# Radial release time around an etch hole

Hydrogen fluoride vapour enters a round hole in the silicon device layer of a silicon-on-insulator stack and dissolves the buried oxide beneath it. The oxide edge retreats outward and leaves a flat circular gap. This guide derives the time the edge needs to reach a chosen radius. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Geometry, symbols and premises

Measure the radius $r$ from the axis of the hole. The hole has radius $a$, and the buried oxide has thickness $h$. At time $t$ the oxide edge, called the front, stands at $r=R(t)$, with $R(0)=a$. The undercut is $s=R-a$. Fluxes count as positive when they point outward.

The derivation uses these premises:

1. At $t=0$ the oxide directly below the hole has been cleared through its full thickness. The gas there holds a fixed HF number concentration $c_0$, so $c=c_0$ at $r=a$.
2. The silicon above and below the gap neither consumes nor releases HF.
3. HF moves through the gap by diffusion with a constant coefficient $D$. Bulk gas flow is left out.
4. The front consumes HF by a first-order law: the number of HF molecules consumed per area and time is $k\,c(R)$. The constant $k$ has the unit of a velocity and is called the HF consumption velocity.
5. The reaction is $\mathrm{SiO_2+4HF\rightarrow SiF_4+2H_2O}$. Its products change neither $k$ nor $D$.
6. The oxide contains $N$ formula units of $\mathrm{SiO_2}$ per volume.
7. The hole is isolated: its front meets no front from another hole.
8. At each instant the HF profile is the steady profile belonging to the current front position. Section 7 replaces this premise by the full time-dependent balance and bounds the difference.

The conditions are the same at every angle and every height in the gap. A concentration that depends on $r$ alone therefore satisfies them all, and the front stays a vertical cylinder.

## 2. From HF consumption to front speed

**Predict:** if the front consumes $k\,c(R)$ molecules of HF per area and time, how fast does it move? Decide where the number 4 belongs.

When the front advances by $dR$, each unit of its area loses $N\,dR$ formula units of oxide. Each formula unit uses four HF molecules, so the HF used per area is $4N\,dR$. The same number equals $k\,c(R)\,dt$. Hence

$$4N\frac{dR}{dt}=k\,c(R),\qquad \frac{dR}{dt}=\frac{k\,c(R)}{4N}.$$

The constant $k$ describes the consumption of gas, while $dR/dt$ describes the motion of the solid edge. The factor $c(R)/(4N)$ converts one into the other.

If the front felt the full concentration $c_0$, its speed would be

$$v_0=\frac{k\,c_0}{4N}.$$

What remains is to find $c(R)$, the concentration that survives the journey through the gap.

## 3. The steady profile in the gap

Let $Q$ be the number of HF molecules crossing a cylinder of radius $r$ per time. The cylinder has area $2\pi r h$, and Fick's law gives the flux $-D\,dc/dr$. Thus

$$Q=-2\pi r h D\frac{dc}{dr}.$$

**Predict:** does $Q$ depend on $r$? Does the slope $dc/dr$?

In the steady profile no HF accumulates between two cylinders, and by premise 2 none is lost to the silicon. Therefore $Q$ is the same at every radius in the gap. The slope does change: it is proportional to $1/r$ and is steepest near the hole, where the same number of molecules passes through the smallest area.

Separate the variables and integrate from the hole to a radius $r$:

$$\int_{c_0}^{c(r)}dc'=-\frac{Q}{2\pi hD}\int_a^r\frac{dr'}{r'},$$

$$c(r)=c_0-\frac{Q}{2\pi hD}\ln\frac{r}{a}.$$

At the front this becomes

$$c_0-c(R)=\frac{Q}{2\pi hD}\ln\frac{R}{a}.$$

## 4. Matching supply and consumption

The front has area $2\pi Rh$, so premise 4 gives a second expression for the same $Q$:

$$Q=2\pi R h\,k\,c(R).$$

**Predict:** insert this into the last equation of Section 3. Does the oxide thickness $h$ survive?

The insertion gives

$$c_0-c(R)=\frac{kR}{D}\ln\frac{R}{a}\;c(R).$$

The thickness has cancelled, because both the passage for the gas and the area under attack are proportional to $h$. This holds at fixed $D$ and $k$. Solving for the front concentration,

$$c(R)=\frac{c_0}{1+\dfrac{kR}{D}\ln\dfrac{R}{a}}.$$

Two checks follow at once. At $R=a$ the logarithm vanishes and $c(R)=c_0$, as premise 1 demands. For $R>a$ the product $R\ln(R/a)$ is positive and grows with $R$, so the front concentration falls as the undercut grows.

The same result can be read as two resistances in series. Eliminating $c(R)$ instead of $Q$ gives

$$Q=\frac{2\pi h\,c_0}{\dfrac{1}{kR}+\dfrac{1}{D}\ln\dfrac{R}{a}}.$$

The first term in the denominator belongs to the reaction and the second to diffusion. As $R$ grows, the reaction resistance falls because the front becomes longer, while the diffusion resistance rises.

## 5. Integrating the motion of the front

Put the front concentration into the speed law of Section 2:

$$\frac{dR}{dt}=\frac{k c_0}{4N}\,\frac{1}{1+\dfrac{kR}{D}\ln\dfrac{R}{a}}.$$

**Predict:** which is easier, finding $R$ as a function of $t$, or $t$ as a function of $R$?

The right-hand side depends on $R$ alone. Inverting the derivative therefore turns the problem into a plain integral for $t$:

$$t(R)=\frac{4N}{kc_0}\int_a^R\left[1+\frac{k x}{D}\ln\frac{x}{a}\right]dx.$$

The first part of the integral is $R-a$. Call the second integral $G$ and integrate by parts, differentiating the logarithm:

$$G(R)=\int_a^R x\ln\frac{x}{a}\,dx
=\left[\frac{x^2}{2}\ln\frac{x}{a}\right]_a^R-\int_a^R\frac{x^2}{2}\,\frac{1}{x}\,dx.$$

The bracket vanishes at $x=a$, and the remaining integral is $(R^2-a^2)/4$. So

$$G(R)=\frac{R^2}{2}\ln\frac{R}{a}-\frac{R^2-a^2}{4}.$$

The release time is

$$\boxed{\,t(R)=\frac{4N}{k c_0}\left\{R-a+\frac{k}{D}\left[\frac{R^2}{2}\ln\frac{R}{a}-\frac{R^2-a^2}{4}\right]\right\}\,}$$

Differentiating the boxed expression returns the integrand: the logarithmic term contributes $R\ln(R/a)+R/2$, and the last term contributes $-R/2$. Together with $t(a)=0$ this confirms the integration.

## 6. Reading the result

Multiply out the braces to split the time into two parts:

$$t=t_{\rm r}+t_{\rm d},\qquad t_{\rm r}=\frac{4N(R-a)}{kc_0},\qquad t_{\rm d}=\frac{4N\,G(R)}{Dc_0}.$$

The reaction part $t_{\rm r}$ does not contain $D$, and the diffusion part $t_{\rm d}$ does not contain $k$.

**Predict:** you double $c_0$ and keep $k$ and $D$ fixed. What happens to the total time, and what happens to the ratio $t_{\rm d}/t_{\rm r}$?

Both parts are proportional to $1/c_0$, so the total time halves. The ratio is

$$\frac{t_{\rm d}}{t_{\rm r}}=\frac{k}{D}\,\frac{G(R)}{R-a},$$

which contains neither $c_0$ nor $N$. It therefore stays the same. The quotient $G/(R-a)$ is the mean of $x\ln(x/a)$ over the undercut region. Since that function increases with $x$, its mean increases with $R$, and diffusion takes a growing share of the total time.

### A small undercut

Set $R=a+s$ and let $s/a$ be small. The integrand of $G$, evaluated at undercut $s$, is

$$(a+s)\ln\left(1+\frac{s}{a}\right)=s+\frac{s^2}{2a}+O(s^3),$$

and integration from zero gives

$$G=\frac{s^2}{2}+\frac{s^3}{6a}+O(s^4).$$

To leading order in each part the release time becomes

$$t\simeq\frac{4N}{kc_0}\left(s+\frac{k s^2}{2D}\right).$$

This is the law for a long straight edge. There the gas passes through a constant cross-section, so $D[c_0-c(s)]/s=k\,c(s)$. The front concentration is then $c_0/(1+ks/D)$, and integrating the speed law gives the same linear and quadratic terms.

### Round hole against straight edge

**Predict:** for the same undercut $s$, is the diffusion time around a round hole longer or shorter than at a straight edge?

Compare the integrands $x\ln(x/a)$ and $x-a$. Put $y=x/a$ and consider $g(y)=\ln y-1+1/y$. It vanishes at $y=1$, and its derivative $(y-1)/y^2$ is positive for $y>1$. Hence $\ln y>1-1/y$. Multiplying by $x$ gives

$$x\ln\frac{x}{a}>x-a\qquad(x>a).$$

Integration yields $G(R)>s^2/2$. The round hole has the longer diffusion time, because gas for the long outer front must first pass through the shorter circles near the hole. The reaction time $t_{\rm r}$ is the same in both geometries.

## 7. What the steady profile leaves out

Premise 8 ignored the HF needed to fill the growing gap. Now drop that premise and keep the other seven.

**Predict:** does the gas stored in the gap make the true release time longer or shorter?

Write $\dot R=dR/dt$. The concentration obeys the diffusion equation

$$\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right),\qquad a<r<R(t).$$

The arriving flux at the front has two tasks. It feeds the reaction, and it fills the freshly opened volume to the concentration $c(R)$:

$$-D\left.\frac{\partial c}{\partial r}\right|_R=k\,c(R)+\dot R\,c(R).$$

Define the weighted content of the gap,

$$M(t)=\int_a^{R(t)}c\,r\ln\frac{r}{a}\,dr.$$

Differentiate it, including the moving upper limit, and insert the diffusion equation:

$$\dot M=\dot R\,c(R)\,R\ln\frac{R}{a}+D\int_a^R\ln\frac{r}{a}\,\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)dr.$$

Integrate by parts. The derivative of the logarithm is $1/r$, which cancels the factor $r$, so

$$\dot M=R\ln\frac{R}{a}\left[\dot R\,c(R)+D\left.\frac{\partial c}{\partial r}\right|_R\right]-D\,c(R)+D\,c_0.$$

By the front condition the bracket equals $-k\,c(R)$. Replace $k\,c(R)$ by $4N\dot R$ throughout:

$$\dot M=Dc_0-4N\dot R\left[R\ln\frac{R}{a}+\frac{D}{k}\right].$$

At $t=0$ the gap has zero width and $M=0$. Integrating over time and dividing by $Dc_0$ gives

$$t_{\rm full}(R)=t(R)+\frac{M}{Dc_0},$$

where $t(R)$ is the boxed result.

The added term has definite bounds. A concentration is not negative, so $M\ge0$. It also cannot exceed $c_0$. By the maximum principle for the diffusion equation, a larger value would have its maximum at the front. There the slope would have to be zero or positive, but the front condition makes it negative wherever $c(R)>0$. With $0\le c\le c_0$ we have $0\le M\le c_0G$, and therefore

$$0\le t_{\rm full}-t\le\frac{G}{D}.$$

Since $t\ge t_{\rm d}=4NG/(Dc_0)$, the relative delay obeys

$$0\le\frac{t_{\rm full}-t}{t}\le\frac{c_0}{4N}.$$

Stored gas can lengthen the release but cannot shorten it. The ratio of gas density to four times the oxide density bounds the effect.

## 8. Numerical illustration: a silicon-on-insulator device

A model device needs an undercut of 20 µm around an isolated etch hole. The oxide density, the consumption velocity and the diffusion coefficient are assumed model parameters, so the times below belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Hole radius $a$ | 2 µm | given |
| Undercut $R-a$ | 20 µm | given |
| HF partial pressure $p$ | 1000 Pa | given |
| Temperature $T$ | 320 K | given |
| Oxide density $N$ | 2.2 × 10²² cm⁻³ | assumed |
| Consumption velocity $k$ | 2 mm/s | assumed |
| Diffusion coefficient $D$ | 1 cm²/s | assumed |

Treat the HF as an ideal gas of single molecules. Then $c_0=p/(k_{\rm B}T)$, where $k_{\rm B}$ is the Boltzmann constant, and $c_0$ is 2.26 × 10¹⁷ cm⁻³. The initial front speed $v_0=kc_0/(4N)$ is 5.14 nm/s.

**Predict:** will reaction or diffusion set the release time? Estimate $t_{\rm d}/t_{\rm r}$ before continuing.

The final front radius is $R=$ 22 µm, and the geometric integral $G$ is 460 µm². The two parts of the time are

- reaction: $t_{\rm r}=$ 3890 s;
- diffusion: $t_{\rm d}=$ 1.79 s.

The diffusion part is less than a thousandth of the reaction part, so the reaction sets the release time in this model. At the end of the etch, the front concentration lies 0.105 percent below $c_0$.

Setting $t_{\rm d}=t_{\rm r}$ gives the consumption velocity at which both parts would be equal for this geometry and this $D$:

$$k_*=\frac{D(R-a)}{G}.$$

Its value is 4.35 m/s, more than a thousand times the assumed $k$. The bound $c_0/(4N)$ on the relative delay from stored gas is 2.57 × 10⁻⁶.

The consumption velocity $k$ is varied in the plot of the release time and its two parts, with $a=$ 2 µm, $R-a=$ 20 µm, $p=$ 1000 Pa, $T=$ 320 K, $N=$ 2.2 × 10²² cm⁻³ and $D=$ 1 cm²/s held fixed. At the assumed $k$ the total lies on the falling reaction line, while far above $k_*$, where the two parts cross, it levels off at the diffusion time.

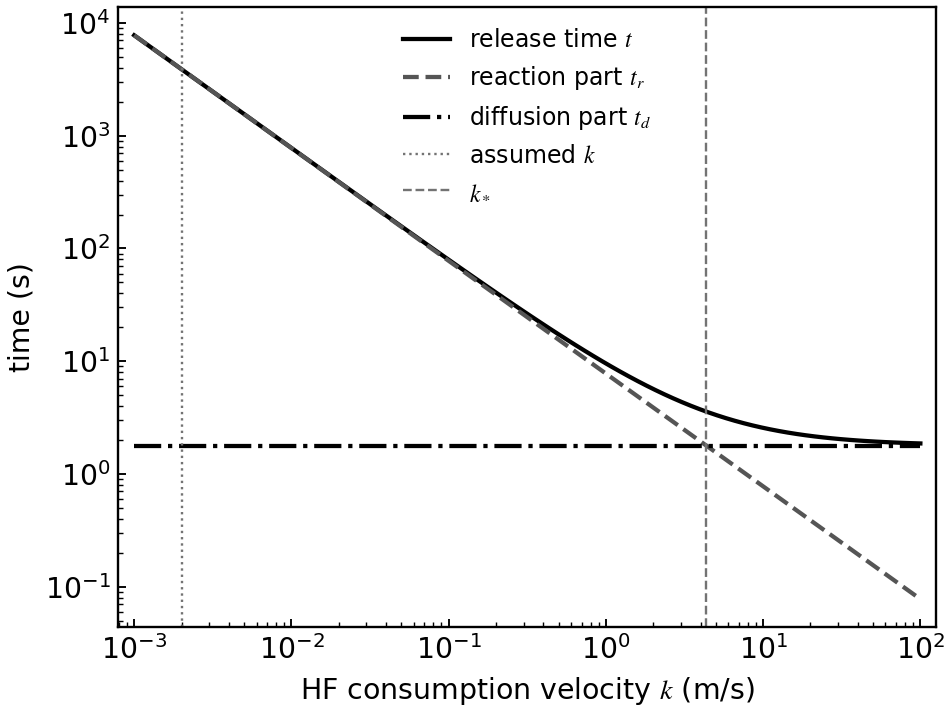

The release time for the 20 µm undercut is **3890 s, or 64.8 minutes**.